## The precessional threshold for a hard-axis field pulse

The magnetisation is $\mathbf M=M_s\mathbf m$ with $|\mathbf m|=1$, uniform over the layer. The axes are $x$ along the in-plane easy axis, $y$ along the in-plane hard axis and $z$ along the film normal. Magnetic fields $H$ are in A/m, and $\mu_0H$ is quoted in tesla. The motion is undamped and free of thermal noise:

$$\frac{d\mathbf m}{dt}=-\gamma\mu_0\,\mathbf m\times\mathbf H_{\rm eff},\qquad \mathbf H_{\rm eff}=-\frac{1}{\mu_0M_s}\nabla_{\mathbf m}w,\qquad \gamma>0,$$

where $w$ is the energy density. At $t=0$ the magnetisation rests at $\mathbf m=(1,0,0)$ and a field $H>0$ along $+y$ is switched on instantaneously. It then stays constant until the pulse ends. "Passing the hard axis" means that $m_x$ changes sign, so that the in-plane projection of $\mathbf m$ moves across the $y$ axis.

### Problem 1. Two anisotropy fields from one shape

A uniformly magnetised layer with elliptical outline has volume-averaged demagnetising factors $N_x<N_y<N_z$, with $N_x+N_y+N_z=1$. Its thickness is $t_F$, and an interface contributes the energy density $-(K_s/t_F)m_z^2$. Write the energy density in terms of $m_y$ and $m_z$, and identify the in-plane anisotropy field $H_k$ and the out-of-plane field $H_d$.

**Solution.** The magnetostatic energy density is

$$w_m=\tfrac12\mu_0M_s^2\left(N_xm_x^2+N_ym_y^2+N_zm_z^2\right).$$

Inserting $m_x^2=1-m_y^2-m_z^2$ leaves a constant plus terms in $m_y^2$ and $m_z^2$. With the interface term and the Zeeman energy $-\mu_0M_sHm_y$, and without the constant,

$$w=\mu_0M_s\left(\tfrac12H_km_y^2+\tfrac12H_dm_z^2-Hm_y\right),$$

$$H_k=M_s(N_y-N_x),\qquad H_d=M_s(N_z-N_x)-\frac{2K_s}{\mu_0M_st_F}.$$

Both fields measure the cost of leaving the easy axis. The $x$ axis is the easy axis when $H_k>0$ and $H_d>0$, which is assumed from here on. For $K_s=0$ the ordering of the factors gives $H_d>H_k$. A positive $K_s$ lowers $H_d$ and leaves $H_k$ unchanged.

### Problem 2. Equations of motion and the conserved energy

Use the scaled quantities

$$h=\frac{H}{H_k},\qquad d=\frac{H_d}{H_k},\qquad \tau=\gamma\mu_0H_kt,$$

and write $(x,y,z)$ for $(m_x,m_y,m_z)$. Find the equations of motion and the value of the conserved energy.

**Solution.** Division of $w$ by $\mu_0M_sH_k$ gives

$$\varepsilon=\tfrac12y^2+\tfrac12d\,z^2-hy,$$

and the effective field in units of $H_k$ is $(0,\;h-y,\;-d\,z)$. The cross product then yields, with a prime for $d/d\tau$,

$$x'=z\,[h+(d-1)y],\qquad y'=-d\,xz,\qquad z'=-x(h-y).$$

The energy changes at the rate

$$\varepsilon'=(y-h)y'+d\,z\,z'=-d\,xz(y-h)-d\,xz(h-y)=0.$$

At the start $y=z=0$, so $\varepsilon=0$ throughout the pulse.

The first instants show how the reversal begins. At $\tau=0$ the field gives $z'=-h$ and $y'=0$. The magnetisation first leaves the plane towards $-z$. The out-of-plane field then turns it towards $+y$, since $y''=-d\,xz'=d\,h>0$ at $\tau=0$.

### Problem 3. Reduction to one coordinate

Eliminate $x$ and $z$. Show that the whole motion is governed by a quadratic $Q(y)$ whose zeros mark the passage through $x=0$.

**Solution.** The condition $\varepsilon=0$ gives

$$z^2=\frac{y(2h-y)}{d}.$$

Since $z^2\ge0$, the coordinate $y$ stays in the interval $0\le y\le2h$. The unit length of $\mathbf m$ gives

$$x^2=1-y^2-\frac{y(2h-y)}{d}=\frac{Q(y)}{d},\qquad Q(y)=d-2hy-(d-1)y^2.$$

Squaring $y'=-d\,xz$ produces a closed equation,

$$y'^2=y(2h-y)\,Q(y).$$

Starting from $y=0$, the coordinate grows towards the first positive zero of the right-hand side. The borderline cases in which this zero is a multiple one are treated in Problems 4 and 5. If it is simple, there are two possibilities:

- If $y=2h$ comes first, then $z=0$ while $x>0$. The magnetisation turns back on the original side.
- If a simple zero $y_*$ of $Q$ comes first, then $x=0$ while $z<0$. Here $Q$ falls through zero, so $Q'(y_*)=-2[h+(d-1)y_*]<0$. The bracket in $x'=z[h+(d-1)y]$ is therefore positive, $x'<0$, and $x$ changes sign.

In the second case the time needed is finite, because $1/|y'|$ diverges as an inverse square root at $y=0$ and at $y_*$, and such singularities are integrable.

### Problem 4. The threshold $H_k/2$

Show that $H>H_k/2$ suffices for passing the hard axis at every $H_d>0$. Then show that it is also necessary when $H_d\ge H_k/2$.

**Solution.** *Sufficiency.* Let $h>\tfrac12$. The end values are

$$Q(0)=d>0,\qquad Q(1)=1-2h<0.$$

A polynomial of degree at most two with opposite signs at the ends of an interval has one zero inside it, and that zero is simple. Hence $0<y_*<1<2h$. The zero of $Q$ comes before $y=2h$, and by Problem 3 the magnetisation passes the hard axis.

*Necessity.* Let $h<\tfrac12$ and $d\ge\tfrac12$. Rewrite

$$Q(y)=d(1-y^2)-y(2h-y).$$

For $0<y\le2h<1$, replacing $2h$ by the larger number 1 lowers the right-hand side:

$$Q(y)>d(1-y^2)-y(1-y)=(1-y)\,[d+(d-1)y].$$

The square bracket is linear in $y$. It equals $d>0$ at $y=0$ and $2d-1\ge0$ at $y=1$, so it is not negative in between. Thus $Q>0$ on the whole accessible interval, including $y=0$. Since $x^2=Q/d$, the component $x$ never vanishes and never changes sign.

*The borderline.* At $h=\tfrac12$ and $d\ge\tfrac12$,

$$Q(y)=(1-y)[d+(d-1)y],\qquad y'^2=y(1-y)^2[d+(d-1)y].$$

The bracket is at most $2d$ on $0\le y\le1$, so $y'\le\sqrt{2d}\,(1-y)$. Integration gives $1-y\ge e^{-\sqrt{2d}\,\tau}$. The hard axis is not reached in any finite time, and the inequality $H>H_k/2$ is strict.

The energy explains the factor $\tfrac12$. At the hard-axis point $(0,1,0)$ the scaled energy is $\tfrac12-h$. It drops to the starting value zero when $h=\tfrac12$. The field $H_d$ does not enter this comparison because $z=0$ at both points.

The threshold lies below the field that aligns the equilibrium with the hard axis. Completing the square,

$$\varepsilon=\tfrac12(y-h)^2+\tfrac12d\,z^2-\tfrac12h^2,$$

shows that for $h<1$ the minima lie at $y=h$, $z=0$, $x=\pm\sqrt{1-h^2}$. For $H_k/2<H<H_k$ there is still a minimum on the original side. The undamped magnetisation nevertheless passes the hard axis, because the sudden field leaves it with energy $\tfrac12h^2$ above that minimum.

### Problem 5. A small out-of-plane field

The necessity proof required $H_d\ge H_k/2$. Find the threshold for $0<H_d<H_k/2$.

**Solution.** Now $0<d<\tfrac12$, and $Q$ is a parabola open upwards. Its minimum is at

$$y_m=\frac{h}{1-d}<2h,\qquad Q(y_m)=d-\frac{h^2}{1-d}.$$

The minimum lies inside the accessible interval, which gives three cases:

- If $h^2<d(1-d)$, then $Q>0$ everywhere and $x$ keeps its sign.
- If $h^2>d(1-d)$, then $Q$ has a simple zero between $0$ and $y_m$, before $y=2h$. The magnetisation passes the hard axis.
- If $h^2=d(1-d)$, then $Q$ has a double zero at $y_m$. Near it $|y'|$ is bounded by a constant times $|y-y_m|$, so the zero is not reached in finite time.

Together with Problem 4, the condition for passing the hard axis is $H>H_c$ with

$$\boxed{H_c=\begin{cases}\dfrac{H_k}{2}, & H_d\ge\dfrac{H_k}{2},\\ \sqrt{H_d(H_k-H_d)}, & 0<H_d<\dfrac{H_k}{2}.\end{cases}}$$

The two branches agree at $H_d=H_k/2$. On the lower branch $H_c<H_k/2$, since

$$\frac{H_k^2}{4}-H_d(H_k-H_d)=\left(\frac{H_k}{2}-H_d\right)^2>0.$$

The easiest route past the hard axis then runs out of the plane. At the double zero $y_m=\sqrt{d/(1-d)}<1$, so the point with $x=0$ has $z\ne0$. The threshold is therefore independent of the out-of-plane field as long as that field is at least $H_k/2$.

How does the threshold change as the out-of-plane field becomes small? The plot shows $H_c$ against $H_d$, both in units of $H_k$, with a logarithmic scale for $H_d$. To the right of the marked value $H_d=H_k/2$ the threshold stays at $H_k/2$, and to the left it falls steadily towards zero, without a jump or a kink where the branches meet.

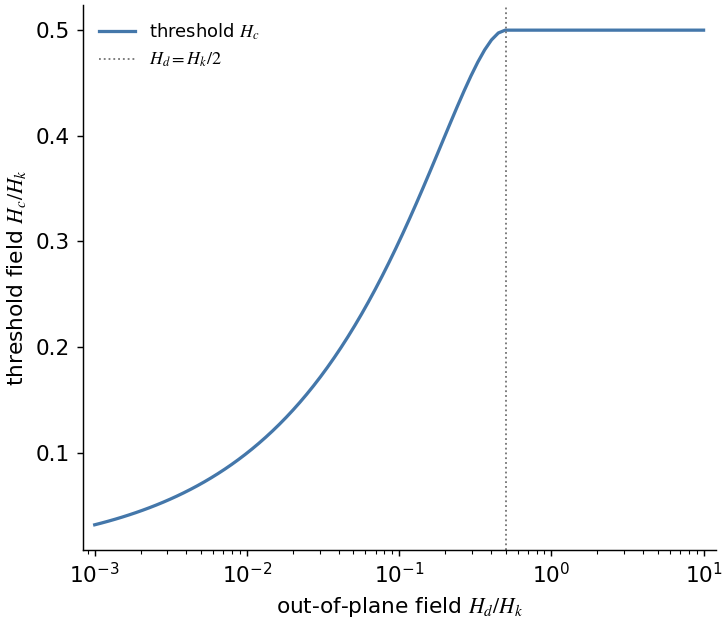

### Problem 6. A pulse that ends at the reversed easy direction

For $h>\tfrac12$, show that the magnetisation passes through $(-1,0,0)$, and find the pulse duration $t_p$ that leaves it there.

**Solution.** After the passage $x<0$ and $z<0$, so $y'=-d\,xz<0$. The coordinate $y$ falls from $y_*$ back to zero. At $y=0$ the relations of Problem 3 give $z=0$ and $x^2=1$, hence $\mathbf m=(-1,0,0)$. This is an equilibrium at zero field, so a pulse that ends suddenly at this moment leaves the magnetisation at rest.

The speed $|y'|$ depends on $y$ alone, so the way up and the way down take equal times:

$$\gamma\mu_0H_k\,t_p=2\int_0^{y_*}\frac{dy}{\sqrt{y(2h-y)Q(y)}}.$$

The first positive zero of $Q$ is

$$y_*=\frac{d}{h+\sqrt{h^2+d(d-1)}},$$

and the quadratic factorises as

$$Q(y)=(y_*-y)\left[\frac{d}{y_*}+(d-1)y\right].$$

The substitution $y=y_*\sin^2u$ removes both end-point singularities:

$$t_p=\frac{4}{\gamma\mu_0H_k}\int_0^{\pi/2}\frac{du}{\sqrt{\left(2h-y_*\sin^2u\right)\left[\dfrac{d}{y_*}+(d-1)y_*\sin^2u\right]}}.$$

A limit checks the prefactor. For $h\to\infty$ at fixed $d$, $y_*\to0$ and $d/y_*\to2h$. The integrand tends to $1/(2h)$, and $t_p\to\pi/(\gamma\mu_0H)$. This is half a turn about the applied field.

### Problem 7. An elliptical CoFeB free layer

Model an elliptical CoFeB free layer with these assumed parameters: $M_s=$ 10⁶ A/m, $N_x=$ 0.02, $N_y=$ 0.035, thickness 2 nm, interface energy $K_s=$ 5 × 10⁻⁴ J/m² and $g$ factor 2, with $\gamma=g\mu_B/\hbar$. Hard-axis pulses of 8 mT and 12 mT are applied.

(a) Find the threshold. (b) Describe the response to each pulse. (c) Find the pulse duration for reversal, and compare it with the same layer at $K_s=0$. (d) Determine how large $K_s$ may become before the threshold leaves $H_k/2$.

**Solution.** (a) The sum rule gives $N_z=$ 0.945. Problem 1 then yields

| Quantity | Value in the model |
|---|---|
| $\mu_0H_k$ | 18.8 mT |
| $\mu_0H_d$ | 662 mT |
| $d=H_d/H_k$ | 35.1 |
| $\mu_0H_c=\mu_0H_k/2$ | 9.42 mT |

The ratio $d$ exceeds $\tfrac12$, so the upper branch of the threshold applies.

(b) The pulse of 8 mT has $h=$ 0.424, below $\tfrac12$. The magnetisation turns back at $y=2h$, where it lies in the plane at an angle $\arcsin(2h)=$ 58.1° from the easy axis.

The pulse of 12 mT has $h=$ 0.637, above $\tfrac12$ and below 1. It carries the magnetisation past the hard axis, although a minimum of the energy remains on the original side. The passage occurs at $y_*=$ 0.9961. Since $h<y_*$, the largest out-of-plane component is reached at $y=h$, where $z^2=y(2h-y)/d$ has its maximum:

$$|m_z|_{\max}=\frac{h}{\sqrt d}=\text{0.107}.$$

(c) For the stronger pulse the integral of Problem 6 gives $t_p=$ 325 ps. At $K_s=0$ the ratio rises to $d=$ 61.7, and the duration becomes 245 ps. The out-of-plane field changes the speed of the reversal while the threshold stays at $H_k/2$.

(d) The condition $H_d\ge H_k/2$ is equivalent to

$$K_s\le\frac{\mu_0M_st_F}{2}\left[M_s(N_z-N_x)-\frac{H_k}{2}\right]=\text{0.001153}\ \text{J/m}^2.$$

Beyond this value the lower branch applies for as long as $H_d>0$. At $K_s=$ 0.001161 J/m², for instance, $H_d=H_k/10$. The threshold is then $\tfrac{3}{10}H_k$, or 5.65 mT.

For the layer as specified, a sudden hard-axis field reverses the magnetisation if and only if $\mu_0H$ exceeds 9.42 mT and the pulse ends at a suitable time, such as $t_p$. This statement rests on uniform magnetisation, zero damping, zero temperature, a start at rest on the easy axis and an instantaneous field step.